# Surface-stress bending of a cantilever: the missing one half

## The beam and the conventions

**Lecturer:** Our model stands for an SU-8 cantilever in solvent vapour. Its length is $L$ = 200 µm and its thickness is $t$ = 2 µm. We take an assumed Young's modulus $E$ = 4 GPa and an assumed Poisson ratio $\nu$ = 0.25, both unchanged by the vapour.

Let $x$ run from the clamp to the tip, $y$ across the width, and $z$ upwards from the mid-plane. The deflection $w$ counts as positive upwards. The surface stresses $s_u$ (upper face) and $s_l$ (lower face) are changes from the straight, vapour-free state. They are forces per length, positive in tension, uniform, equal in all in-plane directions and independent of strain. Their difference is $\Delta s=s_u-s_l$.

**Student:** And where does the solvent come in?

**Lecturer:** In a skin of vanishing thickness on the lower face. The skin tries to swell and the beam holds it back, so it is in compression: $s_l=-p$, with an assumed $p$ = 0.04 N/m. The upper face is unchanged, $s_u=0$. Hence $\Delta s=+p$, and the beam bends upwards.

## Wrong attempt: this answer for the tip deflection is false

**Student:** I start from the curvature

$$\kappa=\frac{6(1-\nu)\,\Delta s}{E t^2}.$$

It is the same all along the beam, so the slope at the tip is $\kappa L$. The beam has length $L$, so the tip rises by slope times length:

$$\delta_{\text{wrong}}=\kappa L\cdot L=\frac{6(1-\nu)L^2\,\Delta s}{E t^2}.$$

With our numbers, $\kappa$ = 11.25 m⁻¹ and $\delta_{\text{wrong}}$ = 450 nm.

## The symptom

**Student:** I don't see what could be false. The units are right, the sign is right, and a thicker beam bends less.

**Lecturer:** A positive pure number in front changes none of those three. Test the mean slope instead. It is the tip deflection divided by $L$. What does your answer give?

**Student:** $\delta_{\text{wrong}}/L=\kappa L$, which is 0.00225.

**Lecturer:** And the slope at the tip?

**Student:** Also $\kappa L$.

**Lecturer:** Yet the slope is zero at the clamp and grows steadily to $\kappa L$. It lies below $\kappa L$ everywhere before the tip, so its mean must be smaller than its value at the tip. Your answer makes the two equal.

## The faulty line

**Student:** Then perhaps the curvature is at fault, and the slope step is fine.

**Lecturer:** The contradiction arises for any constant positive $\kappa$, so changing the curvature formula cannot remove it. The faulty line is "the tip rises by slope times length", $\delta=\kappa L\cdot L$. It gives every piece of the beam the slope that belongs to the tip.

**Student:** Or the small-slope approximation is to blame. The beam is really an arc of a circle.

**Lecturer:** Take the arc, then. At arc length $q$ the beam is inclined by the angle $\kappa q$, so the tip height is

$$\int_0^L \sin(\kappa q)\,dq=\frac{1-\cos\kappa L}{\kappa}.$$

Since $\cos\theta\le 1-\theta^2/2+\theta^4/24$, this height falls short of $\kappa L^2/2$ by a fraction of at most $(\kappa L)^2/12$, here 4.2 × 10⁻⁷. The arc thus confirms the one half that your line lacks.

## The mended derivation

**Student:** I would still like to see the curvature derived. For a beam of width $b$, the surface stress gives a moment $b\,\Delta s\,t/2$, and the second moment of area is $bt^3/12$. That makes $\kappa=6\Delta s/(Et^2)$, without any $1-\nu$.

**Lecturer:** That counts only the pull along the beam. The surface stress pulls equally across the width. With both edges free to curl, the curvature is $\kappa$ in both directions, and so is the strain:

$$\varepsilon_x=\varepsilon_y=\varepsilon_0-\kappa z.$$

The stress normal to the faces is zero in a thin plate. Hooke's law then reads $\varepsilon_x=(\sigma_x-\nu\sigma_y)/E$, and with $\sigma_x=\sigma_y=\sigma$ it gives

$$\sigma=\frac{E}{1-\nu}\,(\varepsilon_0-\kappa z).$$

No outside load acts on the free part of the beam, so the total force and the total moment on a cross-section vanish. Per unit width,

$$\int_{-t/2}^{t/2}\sigma\,dz+s_u+s_l=0,$$

$$\int_{-t/2}^{t/2}\sigma z\,dz+\frac t2\,(s_u-s_l)=0.$$

The first condition fixes the mid-plane strain, $\varepsilon_0=-(1-\nu)(s_u+s_l)/(Et)$. In the second, $\varepsilon_0$ drops out because $z$ integrates to zero, and what remains is

$$-\frac{E\,\kappa\,t^3}{12(1-\nu)}+\frac{t\,\Delta s}{2}=0
\quad\Longrightarrow\quad
\kappa=\frac{6(1-\nu)\,\Delta s}{Et^2}.$$

**Student:** So the curvature I began with was right. Now the deflection.

**Lecturer:** For small slopes, $w''=\kappa$ along the centre line. The clamp sets $w(0)=0$ and $w'(0)=0$. Integrate twice:

$$w'(x)=\kappa x,\qquad w(x)=\frac{\kappa x^2}{2}.$$

At the tip this gives

$$\boxed{\;\delta=\frac{\kappa L^2}{2}=\frac{3(1-\nu)L^2\,\Delta s}{Et^2}\;}$$

The mean slope is now $\kappa L/2$, halfway between zero at the clamp and $\kappa L$ at the tip.

Compare the mended profile $w=\kappa x^2/2$ with the straight line $\kappa Lx$, which has the tip's slope everywhere; both are drawn for our vapour example, with $L$ = 200 µm and $\kappa$ = 11.25 m⁻¹. The beam leaves the clamp flat and rises to 225 nm at the tip, while the line climbs steeply from the start and ends at 450 nm.

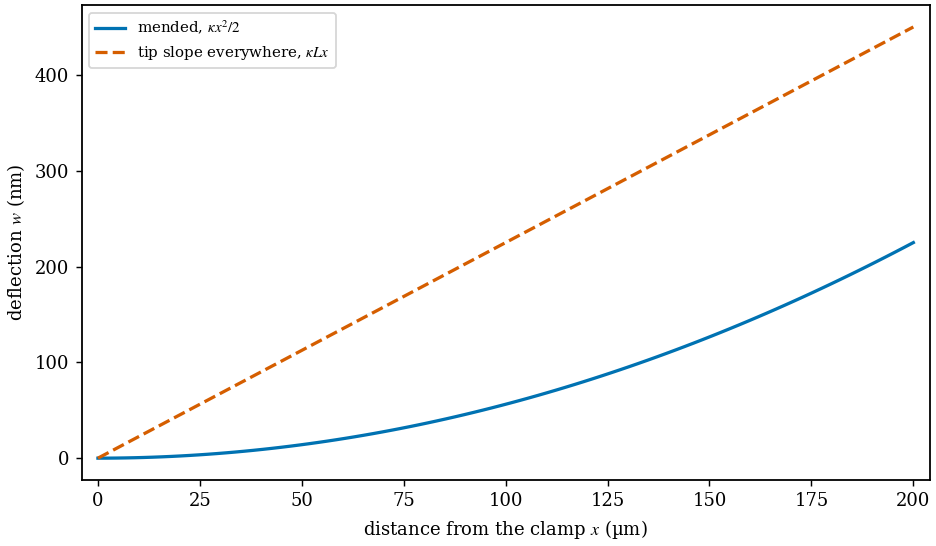

**Student:** But you let the beam curl across its width. The clamp won't allow that.

**Lecturer:** Correct. The full surface is $w=\kappa(x^2+y^2)/2$, so at $x=0$ it has the height $\kappa y^2/2$. A rigid clamp across the whole width would force that to zero. Our solution meets the clamp conditions at the centre point of the root, and the boxed result leaves out the correction for the rest of the clamped edge. Its other premises are a thin, uniform, isotropic, linearly elastic beam, small slopes and uniform isotropic surface stress.

## The size of the error

**Student:** What does the slip cost in the vapour example?

**Lecturer:** Put in the same values:

| Quantity | Mended | Wrong |
|---|---|---|
| Tip deflection (nm) | 225 | 450 |
| Mean slope | 0.00112 | 0.00225 |

The wrong deflection is too large by 225 nm, which is 100 % of the correct value. The ratio is 2 whatever the values of $E$, $\nu$, $t$, $L$ and $\Delta s$, because both formulas contain them in the same way.

**Student:** In a sensor I go the other way: I read the deflection and want the surface stress. Does the error then double the stress?

**Lecturer:** It halves it. Solve the boxed result for the stress:

$$\Delta s=\frac{Et^2\,\delta}{3(1-\nu)L^2}.$$

For a made-up reading of $\delta$ = 90 nm, this gives 0.0160 N/m. Your formula has 6 in place of 3 and gives 0.00800 N/m.

**Student:** Suppose I only compare two vapours on the same beam. Then the factor cancels.

**Lecturer:** In the ratio $\Delta s_2/\Delta s_1=\delta_2/\delta_1$ it does, provided $E$, $\nu$, $t$ and $L$ are the same in both exposures. Each of the two stresses, stated in N/m, would still be half its correct value.